Dear colleague,

To compare your hopping rates with transition-state theory you need the factor $\kappa$ by which tunnelling multiplies the rate. I derive it here for a system whose vibrations across the reaction path follow the motion along the path adiabatically, with the curvature of the path set to zero. I then evaluate it for a model of hydrogen hopping between hollow sites on Ni(100). The premises are numbered P1 to P8, and together they are the range of validity of the result. Throughout, $\beta=1/k_BT$, a prime denotes a derivative with respect to the path coordinate $s$, and all energies share one zero.

## The path and the Hamiltonian

**P1.** The nuclei move on a single Born–Oppenheimer surface $V$, on which two minima are joined through a first-order saddle point.

Multiply each of the $F$ Cartesian coordinates by $\sqrt{M_i/\mu}$, where $M_i$ is the mass of the nucleus it belongs to and $\mu$ is a reference mass. In the resulting coordinates $\mathbf x$ the kinetic energy is $\mu\dot{\mathbf x}^2/2$. For one atom on a rigid substrate I choose $\mu$ equal to the mass of that atom, so that distances are ordinary lengths.

The minimum-energy path $\mathbf x_0(s)$ consists of the two lines of steepest descent from the saddle. Its arc length $s$ is zero at the saddle and negative on the reactant side. Its unit tangent is $\mathbf t=\mathbf x_0'$, and the potential along it is $V_{\rm MEP}(s)$. The bare barrier frequency $\omega_b$ is defined by

$$V_{\rm MEP}''(0)=-\mu\omega_b^2 .$$

At each $s$ I diagonalise the Hessian of $V$ in the space perpendicular to $\mathbf t$. Call its orthonormal eigenvectors $\mathbf e_m(s)$ and its eigenvalues $\mu\omega_m^2(s)$, with $m=1,\dots,F-1$. A point near the path is then

$$\mathbf x=\mathbf x_0(s)+\sum_m q_m\,\mathbf e_m(s).$$

On a line of steepest descent the gradient of $V$ is parallel to $\mathbf t$, so the expansion of $V$ in the $q_m$ has no linear term.

**P2.** The transverse frequencies are real and positive, and the expansion stops at second order:

$$V=V_{\rm MEP}(s)+\frac12\sum_m\mu\,\omega_m^2(s)\,q_m^2. \tag{1}$$

For the kinetic energy we need the line element. Define the curvature components $c_m=\mathbf e_m\cdot\mathbf t'$ and the twist coefficients $C_{ml}=\mathbf e_m'\cdot\mathbf e_l$. Differentiating $\mathbf e_m\cdot\mathbf t=0$ gives $\mathbf e_m'\cdot\mathbf t=-c_m$, and therefore

$$d\mathbf x=\Big(1-\sum_m c_mq_m\Big)\mathbf t\,ds+\sum_l\Big(dq_l+\sum_m q_mC_{ml}\,ds\Big)\mathbf e_l .$$

The first bracket shows that curvature makes the length of a displaced path depend on the displacement. The second shows that twist mixes the transverse modes.

**P3 (zero curvature).** All $c_m$ and all $C_{ml}$ are set to zero.

The line element becomes $ds^2+\sum_m dq_m^2$, which is Cartesian, so the Hamiltonian is

$$H=-\frac{\hbar^2}{2\mu}\frac{\partial^2}{\partial s^2}+V_{\rm MEP}(s)+\sum_m\left[-\frac{\hbar^2}{2\mu}\frac{\partial^2}{\partial q_m^2}+\frac12\mu\,\omega_m^2(s)\,q_m^2\right]. \tag{2}$$

The motion along the path remains coupled to the transverse motion through the $s$ dependence of the frequencies.

## The adiabatic potential

At fixed $s$ the sum in (2) describes independent oscillators. Its eigenfunctions $\Phi_{\mathbf n}(q;s)$ are products of real, normalised oscillator functions $\phi_{n_m}$, labelled by the set $\mathbf n=(n_1,\dots,n_{F-1})$, which I call a channel. Adding their energy to the potential on the path gives the channel potential

$$V_{\mathbf n}(s)=V_{\rm MEP}(s)+\sum_m\hbar\omega_m(s)\left(n_m+\tfrac12\right). \tag{3}$$

Write the wavefunction as $\Psi=\sum_{\mathbf j}\psi_{\mathbf j}(s)\,\Phi_{\mathbf j}(q;s)$, insert it into $H\Psi=E\Psi$, and project on $\Phi_{\mathbf n}$. The second derivative acts on both factors of each product, with the result

$$-\frac{\hbar^2}{2\mu}\psi_{\mathbf n}''+(V_{\mathbf n}-E)\psi_{\mathbf n}=\frac{\hbar^2}{2\mu}\sum_{\mathbf j}\Big[2\langle\Phi_{\mathbf n}|\partial_s\Phi_{\mathbf j}\rangle\psi_{\mathbf j}'+\langle\Phi_{\mathbf n}|\partial_s^2\Phi_{\mathbf j}\rangle\psi_{\mathbf j}\Big]. \tag{4}$$

The couplings on the right follow from scaling. An oscillator function has the form $\omega^{1/4}f(\sqrt\omega\,q)$, so its derivative with respect to $\omega$ is $(q\,\partial_q+\frac12)\phi/2\omega$. In terms of the lowering and raising operators, $q\,\partial_q+\frac12=(b^2-b^{\dagger2})/2$. Hence, for each mode,

$$\partial_s\phi_n=\frac{\omega'}{4\omega}\,\big(b^2-b^{\dagger2}\big)\phi_n. \tag{5}$$

The first coupling in (4) thus changes one quantum number by two and has no diagonal element. The second has a diagonal element, which by normalisation equals $-\langle\partial_s\Phi_{\mathbf n}|\partial_s\Phi_{\mathbf n}\rangle$. For the ground state, (5) gives $\partial_s\phi_0=-\sqrt2\,(\omega'/4\omega)\,\phi_2$. Moved to the left of (4), the diagonal element therefore adds to the ground-channel potential the term

$$V_{\rm d}(s)=\frac{\hbar^2}{16\mu}\sum_m\left(\frac{\omega_m'}{\omega_m}\right)^2. \tag{6}$$

Every term on the right of (4) contains a derivative of a frequency, and all of them vanish when the frequencies are constant.

**P4 (vibrational adiabaticity).** The frequencies vary slowly enough along the path that the whole right side of (4), including $V_{\rm d}$, is dropped.

The quantum numbers $\mathbf n$ are now conserved, and each channel is a one-dimensional problem in its own potential. For the ground channel this is the vibrationally adiabatic ground-state potential

$$V_a(s)=V_{\rm MEP}(s)+\frac12\sum_m\hbar\omega_m(s). \tag{7}$$

I write $V^*$ for its maximum, $E_0$ for the higher of its values at the two minima of $V$, and $\Delta=V^*-E_0$. Below $E_0$ the channel is closed on at least one side, and its transmission probability is zero.

## From transmission probabilities to a rate

**P5.** The two sites act as reservoirs. The waves that approach the barrier from the reactant site have a continuous spectrum and a Boltzmann population. The passage conserves energy, and a transmitted wave is absorbed by the product site without returning.

Let $Q_R$ be the partition function of the reactant site, so that a state of energy $E$ has the population $e^{-\beta E}/Q_R$. In one channel the number of incoming states per unit length with momentum in $dp$ is $dp/2\pi\hbar$. Each moves at the speed $p/\mu$, and $(p/\mu)\,dp=dE$, so together they carry the flux $dE/2\pi\hbar$ times their population. If $P_{\mathbf n}(E)$ is the transmission probability of the channel, the rate constant for passage over this one saddle is

$$k=\frac{1}{2\pi\hbar\,Q_R}\sum_{\mathbf n}\int dE\;e^{-\beta E}P_{\mathbf n}(E). \tag{8}$$

The transition-state rate is defined by treating the motion along $s$ classically. Then $P_{\mathbf n}$ is zero below the maximum $V_{\mathbf n}^*$ of the channel potential and one above it, and the integrals give

$$k_{\rm TST}=\frac{k_BT}{2\pi\hbar\,Q_R}\sum_{\mathbf n}e^{-\beta V_{\mathbf n}^*}. \tag{9}$$

If every channel has its maximum at the saddle, the sum is a product of geometric series:

$$k_{\rm TST}=\frac{k_BT}{2\pi\hbar\,Q_R}\,e^{-\beta V_{\rm MEP}(0)}\prod_m\frac{1}{2\sinh[\beta\hbar\omega_m(0)/2]} .$$

The rate that you are to multiply by $\kappa$ therefore already contains the zero-point energy of the transverse modes.

Dividing (8) by (9) removes $Q_R$ and leaves a weighted mean,

$$\frac{k}{k_{\rm TST}}=\sum_{\mathbf n}w_{\mathbf n}\kappa_{\mathbf n},\qquad w_{\mathbf n}=\frac{e^{-\beta V_{\mathbf n}^*}}{\sum_{\mathbf j}e^{-\beta V_{\mathbf j}^*}},$$

$$\kappa_{\mathbf n}=\beta\,e^{\beta V_{\mathbf n}^*}\int dE\;e^{-\beta E}P_{\mathbf n}(E). \tag{10}$$

The weights add up to one. When all maxima lie at the saddle, the weight of the ground channel is

$$w_{\mathbf 0}=\prod_m\left(1-e^{-\beta\hbar\omega_m(0)}\right). \tag{11}$$

**P6.** Every $\kappa_{\mathbf n}$ is replaced by the ground-channel value, which I call $\kappa$.

With this premise $k=\kappa\,k_{\rm TST}$. The part of the mean that has been dropped is $\sum_{\mathbf n\ne\mathbf 0}w_{\mathbf n}(\kappa_{\mathbf n}-\kappa)$. It vanishes for constant frequencies, because the channel potentials are then copies of one curve shifted in energy. What remains to be found is the ground-channel probability, which I write $P(E)$.

## Transmission below the top of the barrier

By P4 the ground-channel wavefunction obeys

$$\psi''+\frac{p^2(s)}{\hbar^2}\,\psi=0,\qquad p^2(s)=2\mu\,[E-V_a(s)].$$

I map this equation on that of a parabolic barrier. Introduce an increasing function $\xi(s)$ and put $\psi=(\xi')^{-1/2}\,U(\xi)$. The prefactor cancels the terms in $dU/d\xi$, and it makes the current $\mathrm{Im}(\psi^*\psi')$ equal to $\mathrm{Im}(U^*\,dU/d\xi)$, so that $\psi$ and $U$ have the same transmission probability. The equation for $U$ is

$$\frac{d^2U}{d\xi^2}+\left[\frac{p^2}{\hbar^2\xi'^2}+(\xi')^{-3/2}\big((\xi')^{-1/2}\big)''\right]U=0. \tag{12}$$

Choose $\xi(s)$ to satisfy

$$\xi'^2\left(\frac{\xi^2}{4}-a\right)=\frac{p^2}{\hbar^2}, \tag{13}$$

with a constant $a$ still to be fixed.

**P7 (semiclassical motion along the path).** Between the sites $V_a$ has a single maximum, with a nonzero second derivative. The map $\xi(s)$ is smooth enough that the second term in the bracket of (12) is dropped, and the incoming and outgoing waves are identified with those of $U$ at large $|\xi|$.

For $E_0<E<V^*$ there are then two turning points $s_1<s_2$, at which $V_a=E$. For $\xi'$ to stay finite and nonzero there, the zeros on the two sides of (13) must coincide, so $s_1$ and $s_2$ map on $\xi=\mp2\sqrt a$. Take the square root of the negative of (13) and integrate between the turning points. On the left stands the area of half an ellipse with semi-axes $2\sqrt a$ and $\sqrt a$:

$$\int_{-2\sqrt a}^{2\sqrt a}\sqrt{a-\xi^2/4}\;d\xi=\pi a .$$

On the right stands the barrier integral

$$\theta(E)=\frac1\hbar\int_{s_1}^{s_2}\sqrt{2\mu\,[V_a(s)-E]}\;ds. \tag{14}$$

Thus $a=\theta/\pi$, and we are left with Weber's equation,

$$\frac{d^2U}{d\xi^2}+\left(\frac{\xi^2}{4}-a\right)U=0 .$$

Its solutions behave at large $|\xi|$ as $\xi^{-1/2\mp ia}\,e^{\pm i\xi^2/4}$: substituting either form leaves a remainder equal to that form times a constant over $\xi^2$. The local wavenumber of $e^{i\xi^2/4}$ is $\xi/2$, so this factor describes a wave that moves away from the barrier on both sides. A wave of unit amplitude incident from the left therefore has the form

$$U\simeq|\xi|^{-1/2+ia}e^{-i\xi^2/4}+r\,|\xi|^{-1/2-ia}e^{i\xi^2/4}\qquad(\xi\to-\infty),$$

$$U\simeq\tau\,\xi^{-1/2-ia}e^{i\xi^2/4}\qquad(\xi\to+\infty).$$

The three waves carry currents in the ratio $1:|r|^2:|\tau|^2$, so conservation of current requires $|r|^2+|\tau|^2=1$.

A second relation comes from analyticity. Weber's equation has no singular point at finite $\xi$, so we may follow $U$ along a large semicircle $\xi=\rho\,e^{i\varphi}$ from $\varphi=0$ to $\varphi=\pi$. On it the modulus of $e^{i\xi^2/4}$ is $\exp(-\frac14\rho^2\sin2\varphi)$. In the first quadrant the transmitted wave is the decaying solution and contains no admixture of the growing one. In the second quadrant it is the growing solution, and by Stokes's rule the coefficient of the dominant term does not change. It therefore reaches the negative axis as

$$\tau\,e^{i\pi(-1/2-ia)}\,\rho^{-1/2-ia}\,e^{i\rho^2/4},$$

which has the form of the reflected wave. Comparing coefficients gives $r=-i\,e^{\pi a}\,\tau$. Conservation of current now reads $|\tau|^2(1+e^{2\pi a})=1$, and with $\pi a=\theta$,

$$P(E)=|\tau|^2=\frac{1}{1+e^{2\theta(E)}}. \tag{15}$$

At the top of the barrier the turning points merge, $\theta=0$, and $P=\frac12$. For $\theta\gg1$, (15) reduces to $e^{-2\theta}$.

## Transmission above the top

Above $V^*$ there are no real turning points, so (14) needs an extension. Let the maximum lie at $s^*$, and define the effective barrier frequency $W$ by

$$\mu W^2=-V_a''(s^*). \tag{16}$$

For the parabola $V_a=V^*-\frac12\mu W^2(s-s^*)^2$, equation (13) is solved by the linear map $\xi=\sqrt{2\mu W/\hbar}\,(s-s^*)$ with $a=(V^*-E)/\hbar W$. The term dropped in P7 vanishes for a linear map, and the argument on the semicircle did not use the sign of $a$. For the parabola, (15) therefore holds at every energy, with

$$\theta(E)=\frac{\pi\,(V^*-E)}{\hbar W}. \tag{17}$$

This function is odd about $V^*$. Since $1/(1+e^{-2\theta})=1-1/(1+e^{2\theta})$, the probability of reflection at a distance $x$ above the top equals the probability of transmission at the distance $x$ below it.

**P8.** The same symmetry is imposed on the actual barrier: $\theta(V^*+x)=-\theta(V^*-x)$ for $0<x\le\Delta$. Above $V^*+\Delta$ the transmission is complete, which amounts to $\theta=-\infty$.

## The transmission coefficient

Inserting (15) into (10) gives the vibrationally adiabatic zero-curvature transmission coefficient,

$$\boxed{\;\kappa=\beta\,e^{\beta V^*}\int_{E_0}^{\infty}\frac{e^{-\beta E}}{1+e^{2\theta(E)}}\,dE\;} \tag{18}$$

with $V_a$ from (7), and with $\theta$ from (14) below the top and from P8 above it.

The two energy ranges can be folded into one. Below the top put $E=V^*-x$, which contributes

$$\beta\int_0^\Delta e^{\beta x}\,P(V^*-x)\,dx .$$

Above the top put $E=V^*+x$. Complete transmission would contribute $\beta\int_0^\infty e^{-\beta x}dx=1$, and by P8 reflection removes from this

$$\beta\int_0^\Delta e^{-\beta x}\,P(V^*-x)\,dx .$$

Collecting the three pieces,

$$\kappa=1+2\beta\int_0^\Delta\frac{\sinh\beta x}{1+e^{2\theta(V^*-x)}}\,dx. \tag{19}$$

The integrand is positive, so $\kappa>1$: the gain by tunnelling outweighs the loss by reflection, because the lower energy has the larger population. The range of integration is finite, so $\kappa$ is finite at every positive temperature, and $\kappa-1$ vanishes as $\beta^2$ at high temperature.

The slope of your Arrhenius plot defines the activation energy $E_{\rm act}=-d\ln k/d\beta$. From $k=\kappa\,k_{\rm TST}$ it lies below the transition-state value by

$$\frac{d\ln\kappa}{d\beta}=\frac2\kappa\int_0^\Delta\frac{\sinh\beta x+\beta x\cosh\beta x}{1+e^{2\theta(V^*-x)}}\,dx. \tag{20}$$

This is positive too, so $\kappa$ rises monotonically on cooling.

## The effective barrier frequency

Since $V_{\rm MEP}'(0)=0$, the slope of (7) at the saddle is $\frac12\sum_m\hbar\omega_m'(0)$. If a mirror plane through the saddle exchanges the two sites, each $\omega_m(s)$ is even and this slope is zero. Whenever the maximum of $V_a$ lies at the saddle, differentiating (7) twice and using (16) gives

$$\boxed{\;\mu W^2=\mu\omega_b^2-\frac12\sum_m\hbar\,\omega_m''(0)\;} \tag{21}$$

A mode that is stiffest at the saddle has $\omega_m''(0)\le0$; with a negative value it sharpens the barrier and raises $W$. A mode with $\omega_m''(0)>0$ flattens the barrier and lowers $W$. If the right side of (21) is negative for a symmetric path, the saddle is a local minimum of $V_a$, which P7 excludes.

For one atom on a rigid substrate, $\mu\omega_b^2$ is a property of the potential surface and does not depend on the isotope, whereas each $\omega_m(s)$ is proportional to $\mu^{-1/2}$. When the sum in (21) is nonzero, $W$ therefore does not follow the $\mu^{-1/2}$ law that $\omega_b$ obeys.

For a parabolic barrier of unlimited depth, (18) can be integrated in closed form. Use (17), send $E_0$ to $-\infty$, and set $u=\beta\hbar W$ and $y=e^{2\theta}$. Then $e^{\beta(V^*-E)}=y^{u/2\pi}$ and $|dE|=\hbar W\,dy/2\pi y$, and Euler's beta integral gives

$$\kappa_{\rm par}=\frac{u}{2\pi}\int_0^\infty\frac{y^{u/2\pi-1}}{1+y}\,dy=\frac{u/2}{\sin(u/2)}. \tag{22}$$

The integral converges for $u<2\pi$, that is, above the temperature

$$T_c=\frac{\hbar W}{2\pi k_B}. \tag{23}$$

At small $u$ its expansion is $\kappa_{\rm par}=1+u^2/24+\dots$, so the leading correction is governed by $W$ in place of $\omega_b$.

## Hydrogen on a model Ni(100) surface

I take one H atom on a rigid square lattice. It moves along a straight line from a fourfold hollow site at $s=-d/2$, over a bridge site at $s=0$, to the next hollow site at $s=d/2$. Mode 1 vibrates along the surface normal, and mode 2 vibrates in the surface plane, across the path. The path is straight and these directions are fixed, so P3 holds by construction. The assumed potential is (1) with

$$V_{\rm MEP}=V_b\cos^2\frac{\pi s}{d},\qquad \omega_m=\omega_m^{h}+\delta_m\cos^2\frac{\pi s}{d},$$

where $\omega_m^h$ is the frequency in the hollow and $\delta_m=\omega_m(0)-\omega_m^h$.

The assumed parameters are a hop length $d$ of 2.5 Å, a bare barrier $V_b$ of 120 meV, a quantum $\hbar\omega_1$ of 80 meV in the hollow and 130 meV on the bridge, and a quantum $\hbar\omega_2$ of 90 meV on the bridge. All the numbers below are results for this model and are not measured properties of nickel. The masses are 1.008 amu for H and 2.014 amu for D.

The second derivative of $\cos^2(\pi s/d)$ is $-2\pi^2/d^2$ on the bridge and $+2\pi^2/d^2$ in the hollow. Hence $\omega_b=(\pi/d)\sqrt{2V_b/\mu}$, and the bare frequency along the path in the hollow has the same value. Fourfold symmetry makes the two in-plane frequencies in the hollow equal, which fixes $\omega_2^h=\omega_b$. For H, $\hbar\omega_b$ is 39.6 meV.

The adiabatic potential (7) has the same shape as the bare one:

$$V_a=E_0+\Delta\cos^2\frac{\pi s}{d},\qquad \Delta=V_b+\frac12\sum_m\hbar\delta_m .$$

Both $\delta_m$ are positive, so every channel has its maximum on the bridge, and (11) and (21) apply. With $\omega_m''(0)=-2\pi^2\delta_m/d^2$, equation (21) gives

$$W=\frac\pi d\sqrt{\frac{2\Delta}{\mu}}=\omega_b\sqrt{\frac{\Delta}{V_b}} .$$

For H, the barrier $\Delta$ is 170 meV, $\hbar W$ is 47.2 meV, and $T_c$ is 87.2 K. For D the potential surface is the same and all the $\omega_m$ are multiplied by $\sqrt{\mu_{\rm H}/\mu_{\rm D}}$, which gives a barrier of 155 meV and an $\hbar W$ of 31.9 meV. The ratio $W_{\rm H}/W_{\rm D}$ is 1.48, larger than the ratio 1.41 of the bare frequencies.

The term (6) that P4 dropped can be bounded in this model. Setting the derivative of $\omega_m'/\omega_m$ to zero shows that its largest magnitude is $(\pi/d)\,\delta_m/\sqrt{\omega_m^h\,\omega_m(0)}$. Adding the two maxima in (6) bounds $V_{\rm d}$ for H by 0.39 meV, less than one percent of $\Delta$.

For the barrier integral put $x=\eta\Delta$, with $0\le\eta\le1$, so that $V_a-E=\Delta\,[\eta-\sin^2(\pi s/d)]$. The substitution $\sin(\pi s/d)=\sqrt\eta\,\sin\chi$, together with $d\sqrt{2\mu\Delta}/\pi\hbar=2\Delta/\hbar W$, turns (14) into

$$\theta=\frac{4\Delta}{\hbar W}\int_0^{\pi/2}\frac{\eta\cos^2\chi\;d\chi}{\sqrt{1-\eta\sin^2\chi}}=\frac{4\Delta}{\hbar W}\Big[\mathsf E(\eta)-(1-\eta)\,\mathsf K(\eta)\Big]. \tag{24}$$

Here $\mathsf K$ and $\mathsf E$ are the complete elliptic integrals, the integrals of $(1-\eta\sin^2\chi)^{-1/2}$ and of $(1-\eta\sin^2\chi)^{1/2}$ from $0$ to $\pi/2$. Replacing the square root in (24) by one gives back the parabolic form (17). The root is at most one, so the cosine barrier has the larger $\theta$ at each depth $x$. Its range of integration in (19) is also shorter, and so $\kappa<\kappa_{\rm par}$ at every temperature above $T_c$.

The table gives $\kappa$ from (19) and (24), the parabolic value from (22), and the weight of the excited channels from (11).

| $T$ (K) | $\kappa_{\rm H}$ | $\kappa_{\rm par}$ for H | $\kappa_{\rm D}$ | $\kappa_{\rm H}/\kappa_{\rm D}$ | $1-w_{\mathbf 0}$ for H |
|---|---|---|---|---|---|
| 300 | 1.147 | 1.154 | 1.065 | 1.08 | 0.037 |
| 150 | 1.81 | 1.89 | 1.30 | 1.40 | 9.9 × 10⁻⁴ |
| 100 | 4.86 | 7.00 | 1.87 | 2.60 | 2.9 × 10⁻⁵ |

At 100 K the variation of the zero-point energy along the path increases the tunnelling factor. With constant transverse frequencies, so that $\Delta=V_b$ and $W=\omega_b$, the same integral gives 2.70 for H in place of 4.86.

The plot below follows $\kappa$ from (19) and (24) against temperature for H, for D, and for H with constant transverse frequencies, all with $d$ = 2.5 Å and $V_b$ = 120 meV, together with the parabolic value (22) for H. The variation of the zero-point energy raises $\kappa_{\rm H}$ throughout, and both this gain and the gap between the isotopes grow on cooling. The parabolic value is close to $\kappa_{\rm H}$ near room temperature, but it overshoots more and more as $T$ falls towards $T_c$ = 87.2 K, where (22) diverges while (19) stays finite.

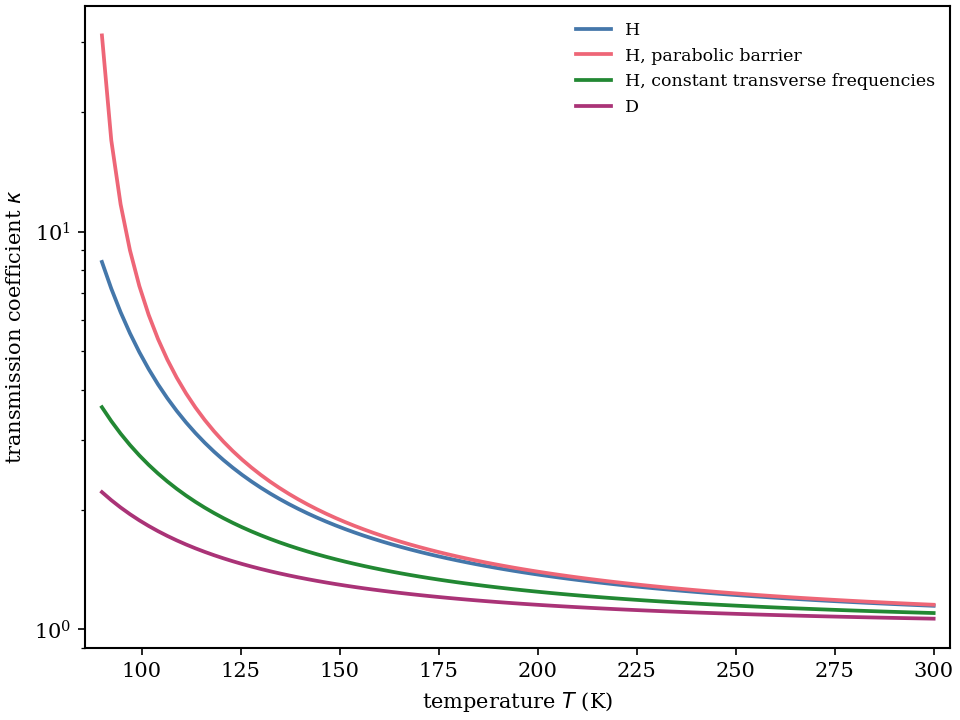

The lower limit of (18) can be examined at the same temperature. The curvature of $V_a$ in the hollow is $\mu W^2$, so the lowest harmonic level for motion along the path lies at $E_0+\hbar W/2$. Starting the integral at that level in place of $E_0$ would reduce $\kappa_{\rm H}$ by 0.051 percent.

On an Arrhenius plot of this model at 100 K, then, you would find the H hopping rate 4.86 times the transition-state rate and the H/D rate ratio 2.60 times its transition-state value. By (20), the activation energy of H would lie 36.8 meV below the transition-state value.